## Grain-interior purification limited by finite boundary capacity

**Premises.** Planar boundaries of width $w$ repeat with period $D>w$, so they hold a fraction $f=w/D$ of the sites; the site density is uniform. Solute of mean atomic fraction $x_0$ is conserved, forms no precipitates, and has uniform fractions $x$ in the grains and $x_b$ in the boundaries. For dilute solute $x_b=Kx$ with constant $K$. Then

$$x_0=(1-f)x+fKx,\qquad \frac{x}{x_0}=G=\frac{1}{1+s},\qquad s=\frac{w}{D}(K-1).$$

The interior solute resistivity is taken as $\rho_s=Ax$ with constant $A$. Relative to uniformly distributed solute, it therefore changes by the same factor $G$.

**Scaling.** The two lengths enter through $w/D$, and $w/D$ and $K$ enter through the single group $s$. Expansion of $G$ gives:

| Regime | $x/x_0$ with leading correction |
|---|---|
| $D\to\infty$, $w\to0$ or $K\to1$ | $1-s$ |
| $K\to\infty$ at fixed $f$ | $1/s-1/s^2$ |
| $D\to w$ or $w\to D$ | $1/K+(1-f)(K-1)/K^2$ |
| $K\to0$ (boundary depletion) | $1/(1-f)-fK/(1-f)^2$ |

The crossover $s=1$, where $G=1/2$, lies at $D=w(K-1)$, $w=D/(K-1)$ or $K=1+D/w$. The first two satisfy $w<D$ if $K>2$.

**Finite capacity.** As $K\to\infty$ the dilute law gives $x_b\to x_0/f$, which is small if $x_0\ll f$. For equivalent, independent boundary sites, the Langmuir–McLean law replaces $x_b=Kx$ by

$$x_b=\frac{Kx}{1+(K-1)x}.$$

For $K>1$, conservation becomes

$$(1-f)(K-1)x^2+Bx-x_0=0,\qquad B=1+(K-1)(f-x_0).$$

The product of the roots is negative, so the physical root is

$$x=\frac{-B+\sqrt{B^2+4(1-f)(K-1)x_0}}{2(1-f)(K-1)}.$$

For small $x_0$, inserting $x_b\simeq Kx-K(K-1)x^2$ gives

$$\frac{x}{x_0}\simeq G+fK(K-1)x_0G^3.$$

For $K>2$, the saturation crossover, where $x_b$ is half the dilute value $Kx$, lies at $(K-1)x=1$. Conservation places this crossover at

$$x_0^*=\frac{2+f(K-2)}{2(K-1)}.$$

For $K\to\infty$ the outcome depends on capacity:

- $x_0>f$: $\displaystyle x\simeq\frac{x_0-f}{1-f}+\frac{f(1-x_0)}{K(1-f)(x_0-f)}$.
- $x_0=f$: $x\simeq\sqrt{f/[(1-f)K]}$.
- $x_0<f$: $x\simeq x_0/[K(f-x_0)]$.

The capacity crossover is thus $D=w/x_0$.

**Numbers.** Consider a model of aluminium with 0.5 atomic percent copper and 200 nm grains, with assumed $w=$ 0.5 nm and three assumed values of $K$:

| $K$ | $G$, dilute | $Kx$, dilute | $x/x_0$, saturating |
|---|---|---|---|
| 20 | 0.955 | 0.0955 | 0.958 |
| 200 | 0.668 | 0.668 | 0.782 |
| 2000 | 0.167 | 1.67 | 0.575 |

In the last row the dilute law demands a boundary fraction above one, which is impossible.

For $K=$ 20, $s=1$ lies at $D=$ 9.50 nm or, at the stated grain size, at $w=$ 10.5 nm. The saturation crossover lies at $x_0^*=$ 5.38 atomic percent. At the stated $D$ and $w$, $s=1$ requires $K=$ 401.

The capacity crossover is $D=$ 100 nm, below the stated grain size, so $x_0>f$. At fixed $x$, $x_b$ rises with $K$; conservation therefore makes $x$ fall with $K$ towards its limit. In this model the interior solute resistivity stays above 0.501 of its uniform-solution value, however large $K$ is.

$K$ is varied on a logarithmic axis, with $D=$ 200 nm, $w=$ 0.5 nm and $x_0=$ 0.5 atomic percent held fixed, and $x/x_0$ is plotted for the dilute and the saturating law. The two curves nearly coincide at small $K$ and then separate: the dilute one falls towards zero, while the saturating one levels off at 0.501.

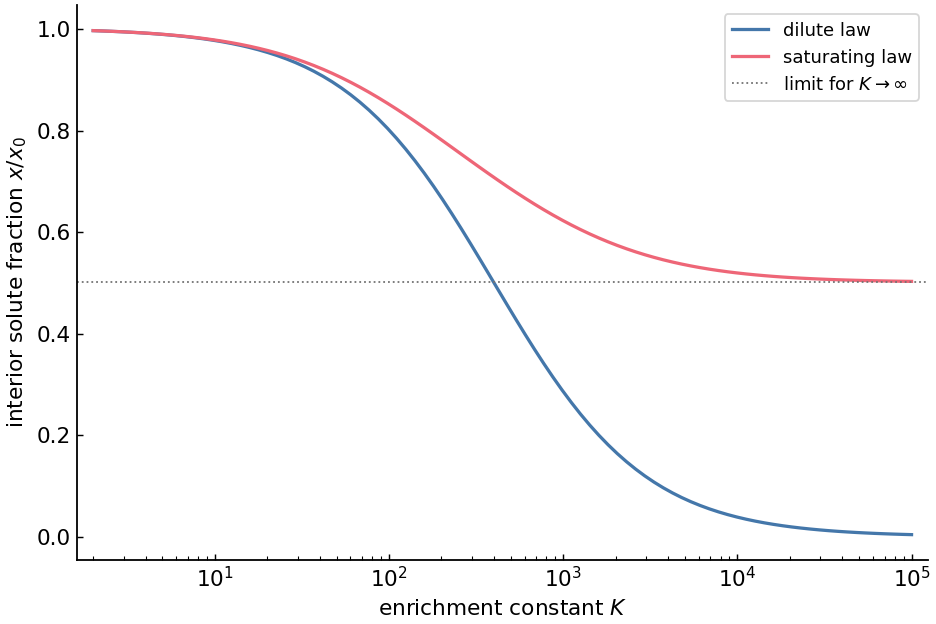

